\section*{Spin limit for uniform removal on an orbital polisher}

\subsection*{The premises}

\textbf{Student.} A pad that orbits without rotating gives every point of a resting wafer the same sliding speed. Once the wafer spins, its edge gains a velocity proportional to the spin rate while its centre gains none. I expect a nonuniformity proportional to the spin rate. Why should the allowed spin go as the square root of the tolerance?

\textbf{Lecturer.} Your expectation holds for the speed at one instant. The depth removed is an integral over time, and the linear term drops out of that integral over each cycle of the motion. We will prove this from four premises.
\begin{enumerate}
\item The wafer is a rigid disc of radius $R$. Its centre is fixed, and it spins about that centre at a constant angular velocity $\Omega$, counted positive anticlockwise.
\item The pad is a rigid plane that translates without rotating. Each of its points runs anticlockwise round a circle of radius $\rho$ at a constant angular rate $\omega_o>0$. We take $0<\rho<R$.
\item The pad covers the whole wafer at all times, and the contact pressure $p$ is uniform and constant.
\item Removal follows Preston's law: the local depth removed grows at the rate $Kpv$, where $v$ is the magnitude of the local sliding velocity and $K$ is a constant, the same at all points.
\end{enumerate}

\textbf{Student.} The last two premises leave the speed as the one thing that can vary across the wafer.

\textbf{Lecturer.} They do, and that makes a tolerance on speed equivalent to a tolerance on removal. In a polishing time $T$, a given material point of the wafer loses the depth
\begin{equation}
h=Kp\int_0^T v\,dt=KpT\,\bar v ,
\label{eq:preston}
\end{equation}
where $\bar v$ is the time average of its sliding speed. We say that the tolerance $\varepsilon$ is met when $\bar v$ at every point differs from its value at the centre by at most the fraction $\varepsilon$ of that value. By \eqref{eq:preston} the same statement then holds for $h$. We restrict the tolerance to $0<\varepsilon\le 1/4$.

\subsection*{The sliding speed}

\textbf{Student.} To find $v$ you need the velocity of the pad under a moving wafer point. That point touches a different piece of pad at every moment. Must we not track which piece it is?

\textbf{Lecturer.} Premise 2 removes that need. Write positions in the plane as complex numbers, with the origin at the wafer centre. A pad point whose circle is centred on $z_0$ has the position and velocity
\begin{equation}
z_p=z_0+\rho e^{i\omega_o t},\qquad
\dot z_p=iUe^{i\omega_o t},\qquad U=\rho\omega_o ,
\label{eq:pad}
\end{equation}
where we choose $t=0$ at a moment when the displacement points along the real axis. The velocity does not contain $z_0$. Every piece of pad has the same velocity at a given instant, and its magnitude is the orbital speed $U$.

Now label a material point of the wafer by its radius $r$ and by its polar angle $\theta$ at $t=0$. By premise 1 its position and velocity are
\begin{equation}
z_w=re^{i(\theta+\Omega t)},\qquad
\dot z_w=i\Omega r e^{i(\theta+\Omega t)} .
\label{eq:wafer}
\end{equation}
The sliding velocity is the difference of the two velocities. Taking out the pad velocity as a factor gives
\begin{equation}
\dot z_p-\dot z_w=iUe^{i\omega_o t}\left(1-ke^{-i\phi}\right),
\label{eq:relative}
\end{equation}
with the signed speed ratio and the relative phase
\begin{equation}
k=\frac{\Omega r}{\rho\omega_o},\qquad
\phi=(\omega_o-\Omega)t-\theta .
\label{eq:kphi}
\end{equation}
The factor in front of the bracket has modulus $U$, and a complex number has the same modulus as its conjugate. Hence
\begin{equation}
v=Ug(k,\phi),\qquad
g=\left|1-ke^{i\phi}\right|=\sqrt{1-2k\cos\phi+k^2}.
\label{eq:speed}
\end{equation}
At the centre $k=0$, so the speed there is $U$ at all times. The largest value of $|k|$ is reached at the rim, and we call it
\begin{equation}
\kappa=\frac{|\Omega|R}{\rho\omega_o}.
\label{eq:kappa}
\end{equation}

\textbf{Student.} Then my linear term is there. At any instant the rim contains every value of $\phi$, so some rim point slides at $U(1+\kappa)$.

\textbf{Lecturer.} It does, and by the triangle inequality $|g-1|\le|k|$, so no point departs further from $U$. If you demanded that the instantaneous speed stay within the fraction $\varepsilon$ of $U$ everywhere, the condition would be
\begin{equation}
\kappa\le\varepsilon,\qquad\text{that is,}\qquad
\frac{|\Omega|}{\omega_o}\le\frac{\rho}{R}\,\varepsilon .
\label{eq:instant}
\end{equation}
Our tolerance concerns $\bar v$, however. As $\phi$ advances, the fast spot travels round the rim, and a point that is fast now is slow half a cycle later.

\subsection*{The average over a cycle}

\textbf{Student.} That requires $\phi$ to advance, and it stands still if $\Omega=\omega_o$. Would matching the two rates not be the best choice anyway?

\textbf{Lecturer.} The rate $\omega_o$ describes how the displacement of the pad turns; the angular velocity of the pad itself is zero. So matching $\Omega$ to $\omega_o$ does not cancel the relative rotation. With $\Omega=\omega_o$, equation \eqref{eq:kphi} gives $k=r/\rho$ and $\phi=-\theta$, and each wafer point keeps one speed for ever. The rim point at $\theta=\pi$ slides at $U(1+R/\rho)$. Its excess over the centre is the fraction $R/\rho>1$, which violates every tolerance in our range. From here on we take $\Omega\ne\omega_o$.

\textbf{Student.} Then I average over one orbit.

\textbf{Lecturer.} During one orbit the wafer point has moved too. The speed depends on time through $\phi$, so it repeats when $\phi$ has changed by $2\pi$, which takes the beat period
\begin{equation}
T_b=\frac{2\pi}{|\omega_o-\Omega|}.
\label{eq:beat}
\end{equation}
Let the polishing time be a whole number of beat periods for now; we will lift that condition afterwards. Since $\phi$ changes at a constant rate, the time average equals the average over $\phi$, which we denote by angle brackets:
\begin{equation}
\bar v=Uf(k),\qquad
f(k)=\langle g\rangle=\frac{1}{2\pi}\int_0^{2\pi}\sqrt{1-2k\cos\phi+k^2}\,d\phi .
\label{eq:mean}
\end{equation}

Three properties follow. First, $f(0)=1$. Second, $\theta$ has disappeared, because it sets the starting phase and the integral of a periodic function over a period does not depend on where it starts. The removal is therefore axisymmetric. Third, the shift $\phi\to\phi+\pi$ turns $k$ into $-k$, so $f(-k)=f(k)$, and the two senses of spin give the same profile. We define the edge excess as
\begin{equation}
E=\frac{h(R)-h(0)}{h(0)}=f(\kappa)-1 .
\label{eq:excess}
\end{equation}

\textbf{Student.} An even function has no linear term if it is smooth at the origin. I still need the coefficient of the quadratic one.

\textbf{Lecturer.} Put $x=-2k\cos\phi+k^2$ into $\sqrt{1+x}=1+x/2-x^2/8+O(x^3)$. The term $x/2$ supplies $-k\cos\phi+k^2/2$, and $-x^2/8$ supplies $-(k^2/2)\cos^2\phi$ at second order. Together they give
\begin{equation}
g=1-k\cos\phi+\frac{k^2}{2}\sin^2\phi+O(k^3).
\label{eq:taylor}
\end{equation}
The linear term comes from the component of the wafer velocity along the pad velocity, and $\langle\cos\phi\rangle=0$ removes it. The quadratic term comes from the perpendicular component, which lengthens the sliding velocity whichever way it points. With $\langle\sin^2\phi\rangle=1/2$ and the evenness of $f$,
\begin{equation}
f(k)=1+\frac{k^2}{4}+O(k^4).
\label{eq:leading}
\end{equation}

\textbf{Student.} I get a different answer by a shorter route. Squaring \eqref{eq:speed} and averaging gives $\langle g^2\rangle=1+k^2$, whose square root is $1+k^2/2$ to second order. That is twice your excess.

\textbf{Lecturer.} You have computed the root-mean-square speed, whereas \eqref{eq:preston} contains the mean speed. Their squares differ by the variance of $g$,
\begin{equation}
\sigma^2=\left\langle(g-f)^2\right\rangle=1+k^2-f^2 .
\label{eq:variance}
\end{equation}
The oscillating term $-k\cos\phi$ gives $\sigma^2=k^2/2$ to leading order. Subtracting this from your $1+k^2$ leaves $f^2=1+k^2/2$ to that order, and the square root reproduces \eqref{eq:leading}.

\subsection*{Bounds on the edge excess}

\textbf{Student.} A truncated expansion cannot prove an inequality. You know neither the sign nor the size of what you dropped.

\textbf{Lecturer.} Then we keep every term. For $|k|<1$ the numbers $1-ke^{i\phi}$ and $1-ke^{-i\phi}$ are complex conjugates with positive real part. Their principal square roots are conjugates as well, so
\begin{equation}
g=\left(1-ke^{i\phi}\right)^{1/2}\left(1-ke^{-i\phi}\right)^{1/2}.
\label{eq:factor}
\end{equation}
For $|z|<1$ the binomial series is
\begin{equation}
(1-z)^{1/2}=\sum_{n=0}^{\infty}c_nz^n,\qquad
c_n=(-1)^n\binom{1/2}{n},
\label{eq:binomial}
\end{equation}
with $c_0=1$, $c_1=-1/2$, $c_2=-1/8$ and $c_3=-1/16$. At fixed $|k|<1$ both series in \eqref{eq:factor} converge absolutely and uniformly in $\phi$. We may therefore multiply them and average term by term:
\begin{equation}
f(k)=\sum_{m=0}^{\infty}\sum_{n=0}^{\infty}c_mc_nk^{m+n}\left\langle e^{i(m-n)\phi}\right\rangle .
\label{eq:double}
\end{equation}
The average of the exponential is one for $m=n$ and zero otherwise. The diagonal terms survive and give
\begin{equation}
f(k)=\sum_{n=0}^{\infty}c_n^2k^{2n}
=1+\frac{k^2}{4}+\frac{k^4}{64}+\frac{k^6}{256}+\cdots .
\label{eq:series}
\end{equation}
Every coefficient is positive. So $f$ increases strictly with $|k|$ in this range: the centre is polished least, the rim most, and the tolerance is met if and only if $E\le\varepsilon$. The positive coefficients also show that the quadratic term underestimates the excess for $0<\kappa<1$.

\textbf{Student.} That settles the sign of the remainder. What about its size?

\textbf{Lecturer.} We can sum all the coefficients by evaluating $f$ at $k=1$. There $g=\sqrt{2-2\cos\phi}=2\sin(\phi/2)$ for $0\le\phi\le2\pi$, so
\begin{equation}
f(1)=\frac{1}{2\pi}\int_0^{2\pi}2\sin\frac{\phi}{2}\,d\phi=\frac{4}{\pi}.
\label{eq:fone}
\end{equation}
The integral \eqref{eq:mean} is continuous in $k$, and the terms of \eqref{eq:series} are positive and grow as $k$ rises to one. By monotone convergence the series holds at $k=1$ too, and the sum of all the $c_n^2$ is $4/\pi$. Removing the first two terms leaves
\begin{equation}
B=\sum_{n=2}^{\infty}c_n^2=\frac{4}{\pi}-\frac54 ,
\label{eq:B}
\end{equation}
which is 0.0232. For $\kappa\le1$ and $n\ge2$ we have $\kappa^{2n}\le\kappa^4$, so the remainder is at most $B\kappa^4$. The excess is thus enclosed between two bounds:
\begin{equation}
\frac{\kappa^2}{4}\le E\le\frac{\kappa^2}{4}+B\kappa^4
\qquad(\kappa\le1).
\label{eq:bounds}
\end{equation}
In the original variables,
\begin{equation}
E=\left(\frac{\Omega R}{2\omega_o\rho}\right)^2\left[1+O(\kappa^2)\right],
\label{eq:result}
\end{equation}
and the square bracket lies between $1$ and $1+4B\kappa^2$.

\textbf{Student.} Your series says nothing about $\kappa>1$. A fast spin might bring the edge back into tolerance.

\textbf{Lecturer.} Convexity excludes that. At fixed $\phi$, the function $g$ is the modulus of an expression linear in $k$, so the triangle inequality makes it convex in $k$. An average of convex functions is convex, so $f$ is convex for all real $k$. For $\kappa>1$ the point $k=1$ lies between $0$ and $\kappa$, and convexity gives
\begin{equation}
f(1)\le\left(1-\frac1\kappa\right)f(0)+\frac1\kappa f(\kappa).
\label{eq:convex}
\end{equation}
Multiply by $\kappa$, insert $f(0)=1$ and $f(1)=4/\pi$, and rearrange:
\begin{equation}
E\ge\kappa\left(\frac4\pi-1\right)>\frac14\qquad(\kappa\ge1).
\label{eq:fast}
\end{equation}
The case $\kappa=1$ is included by \eqref{eq:fone}. No spin with $\kappa\ge1$ meets a tolerance $\varepsilon\le1/4$.

\subsection*{The spin limit}

\textbf{Student.} So any spin that meets the tolerance has $\kappa<1$, and \eqref{eq:bounds} applies to it.

\textbf{Lecturer.} Yes, and its lower bound gives $\kappa^2/4\le E\le\varepsilon$, hence $\kappa\le2\sqrt\varepsilon$. With the definition \eqref{eq:kappa} this is the spin limit:
\begin{equation}
\boxed{\frac{|\Omega|}{\omega_o}\le2\,\frac{\rho}{R}\,\sqrt\varepsilon}
\label{eq:limit}
\end{equation}
The square root appears because the excess is quadratic in the spin. Since $\rho<R$ and $2\sqrt\varepsilon\le1$, every spin that obeys \eqref{eq:limit} has $|\Omega|<\omega_o$, so the phase does advance, as the averaging required. The limit exceeds the instantaneous one, \eqref{eq:instant}, by the factor $2/\sqrt\varepsilon$.

The plot below compares, on logarithmic axes, the largest instantaneous excess at the rim, $\kappa$, with the edge excess $E$ from the full integral \eqref{eq:mean} and with its quadratic term $\kappa^2/4$, which follows $E$ closely up to $\kappa$ near one. For a tolerance of 0.1\%, the instantaneous excess reaches $\varepsilon$ at $\kappa$ equal to 0.001, while $E$ reaches it only near 0.063. Beyond that crossing $E$ keeps rising, so no faster spin returns to tolerance.

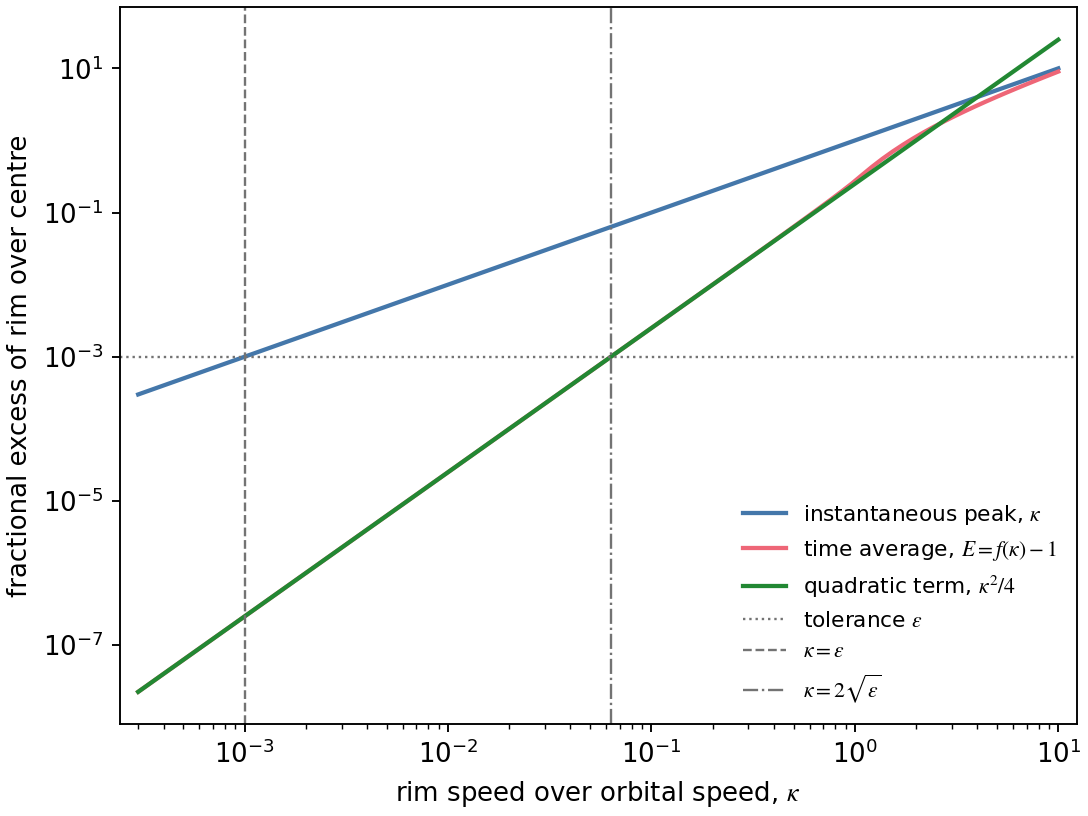

\textbf{Student.} You have shown that the condition is necessary. But if I set the spin right at your limit, the quadratic term uses up the whole tolerance, and the positive remainder takes me over it.

\textbf{Lecturer.} It does, so a sufficient condition has to come from the upper bound. Suppose that
\begin{equation}
\frac{|\Omega|}{\omega_o}\le2\,\frac{\rho}{R}\sqrt{\varepsilon\,(1-16B\varepsilon)} .
\label{eq:sufficient}
\end{equation}
The root is real because $16B<1$. This condition says that $\kappa^2\le4\varepsilon(1-16B\varepsilon)$, which implies both $\kappa\le1$ and $\kappa^4\le16\varepsilon^2$. Then \eqref{eq:bounds} gives
\begin{equation}
E\le\varepsilon(1-16B\varepsilon)+16B\varepsilon^2=\varepsilon ,
\label{eq:check}
\end{equation}
and the tolerance is met. The right-hand sides of \eqref{eq:sufficient} and \eqref{eq:limit} have the ratio $\sqrt{1-16B\varepsilon}$, which tends to one as $\varepsilon\to0$.

\textbf{Student.} Where between them is the threshold itself?

\textbf{Lecturer.} Since $f$ rises continuously and strictly from $1$ to $4/\pi$ on $0\le k\le1$, there is a single $\kappa_*$ in that interval with $f(\kappa_*)=1+\varepsilon$. Put $y=\kappa_*^2/4$. The series \eqref{eq:series} becomes $\varepsilon=y+y^2/4+O(y^3)$, and inverting it gives $y=\varepsilon-\varepsilon^2/4+O(\varepsilon^3)$. Taking the square root,
\begin{equation}
\kappa_*=2\sqrt\varepsilon\left[1-\frac{\varepsilon}{8}+O(\varepsilon^2)\right].
\label{eq:threshold}
\end{equation}
For a small tolerance, the threshold lies below \eqref{eq:limit} by the fraction $\varepsilon/8$, to leading order.

\textbf{Student.} How much of the factor two comes from taking the removal rate linear in the speed?

\textbf{Lecturer.} Replace $v$ in premise 4, for this question alone, by a power $v^q$ with $q>0$. The factorisation \eqref{eq:factor} then has the exponent $q/2$ in each bracket, and the first binomial coefficient becomes $-q/2$. The same averaging gives
\begin{equation}
\langle g^q\rangle=1+\frac{q^2k^2}{4}+O(k^4).
\label{eq:power}
\end{equation}
A tolerance on removal would require $\kappa\le2\sqrt\varepsilon/q$ to leading order. The square root survives, and the prefactor changes with the exponent. Your mean square was the case $q=2$; we continue with Preston's $q=1$.

\subsection*{Stopping in the middle of a cycle}

\textbf{Student.} The cancellation of the linear term rested on a whole number of beats. If I stop at an arbitrary time, part of that term remains, and for small $\kappa$ a linear term can outweigh a quadratic one.

\textbf{Lecturer.} It can, so we must bound it. Keep $\kappa\le1$ and let $N=T/T_b$ be any positive number. Changing the variable from $t$ to $\phi$ in \eqref{eq:preston} gives a phase interval of length $2\pi N$. Each complete period contributes zero to the integral of $g-f$, which leaves
\begin{equation}
\frac{h}{KpUT}-f(k)=\frac{1}{2\pi N}\int_J(g-f)\,d\phi ,
\label{eq:leftover}
\end{equation}
where $J$ is the leftover interval, shorter than $2\pi$.

Over a full period the positive and negative parts of $g-f$ have equal areas, each half the integral of $|g-f|$. The integral over $J$ can collect at most the whole of one of them. By the Cauchy--Schwarz inequality $\langle|g-f|\rangle\le\sigma$, so
\begin{equation}
\left|\int_J(g-f)\,d\phi\right|\le\frac12\int_0^{2\pi}|g-f|\,d\phi\le\pi\sigma .
\label{eq:schwarz}
\end{equation}
The series gives $f\ge1+k^2/4$, hence $f^2\ge1+k^2/2$, and \eqref{eq:variance} then gives $\sigma^2\le k^2/2$. With $|k|\le\kappa$ we obtain, at every point of the wafer,
\begin{equation}
\left|\frac{h}{KpUT}-f(k)\right|\le\delta,\qquad
\delta=\frac{\kappa}{2\sqrt2\,N}.
\label{eq:delta}
\end{equation}

\textbf{Student.} That bound is still linear in $\kappa$.

\textbf{Lecturer.} It is also inversely proportional to the number of beats. Its ratio to the quadratic term $\kappa^2/4$ is $\sqrt2/(\kappa N)$, so the quadratic term dominates when $\kappa N\gg1$. For any stopping time, the centre loses the depth $h(0)=KpUT$, and every other point loses between $1-\delta$ and $1+E+\delta$ times that depth. Therefore
\begin{equation}
\frac{h_{\max}-h_{\min}}{h(0)}\le E+2\delta .
\label{eq:spread}
\end{equation}
The centre value lies between $h_{\min}$ and $h_{\max}$, so $E+2\delta\le\varepsilon$ guarantees the tolerance whether or not the last beat is complete.

\subsection*{A numerical illustration}

\textbf{Student.} What does the limit allow for a 300 mm wafer with a velocity-uniformity target of 0.1\%?

\textbf{Lecturer.} We apply the target to the time-averaged speed, with $R$ equal to 150 mm. For a model polisher, assume an orbit radius of 15 mm and an orbital frequency $\omega_o/2\pi$ of 10 orbits per second, or 600 per minute. The orbital speed $U$ is then 0.942 m/s.

The target alone fixes $2\sqrt\varepsilon$, the largest ratio of rim speed to orbital speed that \eqref{eq:limit} admits, at 0.0632. Multiplying by $\rho/R$, we find that $|\Omega|$ may not exceed 0.632\% of $\omega_o$. In this model the wafer may make at most 3.79 revolutions per minute, in either sense. One turn takes at least 15.8 s, during which the pad completes about 158 orbits.

The necessary limit, the threshold found by solving $f(\kappa_*)=1+\varepsilon$ with \eqref{eq:series}, and the sufficient limit compare as follows.
\begin{center}
\begin{tabular}{lcc}
\hline
Condition & $\kappa$ & Spin (rev/min) \\
\hline
Necessary, \eqref{eq:limit} & 0.063246 & 3.7947 \\
Threshold $\kappa_*$ & 0.063238 & 3.7943 \\
Sufficient, \eqref{eq:sufficient} & 0.063234 & 3.7940 \\
\hline
\end{tabular}
\end{center}
The first and last rows differ by 0.019\%. If the same target were imposed on the instantaneous speed, \eqref{eq:instant} would allow 0.060 revolutions per minute, lower by a factor of 63.2.

\textbf{Student.} Then give me a spin that meets the target without my having to stop on a whole beat.

\textbf{Lecturer.} Assume a spin of 3.0 revolutions per minute in the same sense as the orbit, and assume a polishing time of at least 60 s. Then $\kappa$ is 0.0500, so the instantaneous speed at the rim swings by 5\% to either side of $U$. Averaged over a beat, the edge excess $E$ is 0.0625\%. The run contains at least 597 beats, so by \eqref{eq:delta} the bound $\delta$ is at most 0.00296\%. By \eqref{eq:spread}, the spread in mean sliding speed, and with it the spread in removed depth, is at most 0.0684\% of the centre value, within the target of 0.1\%.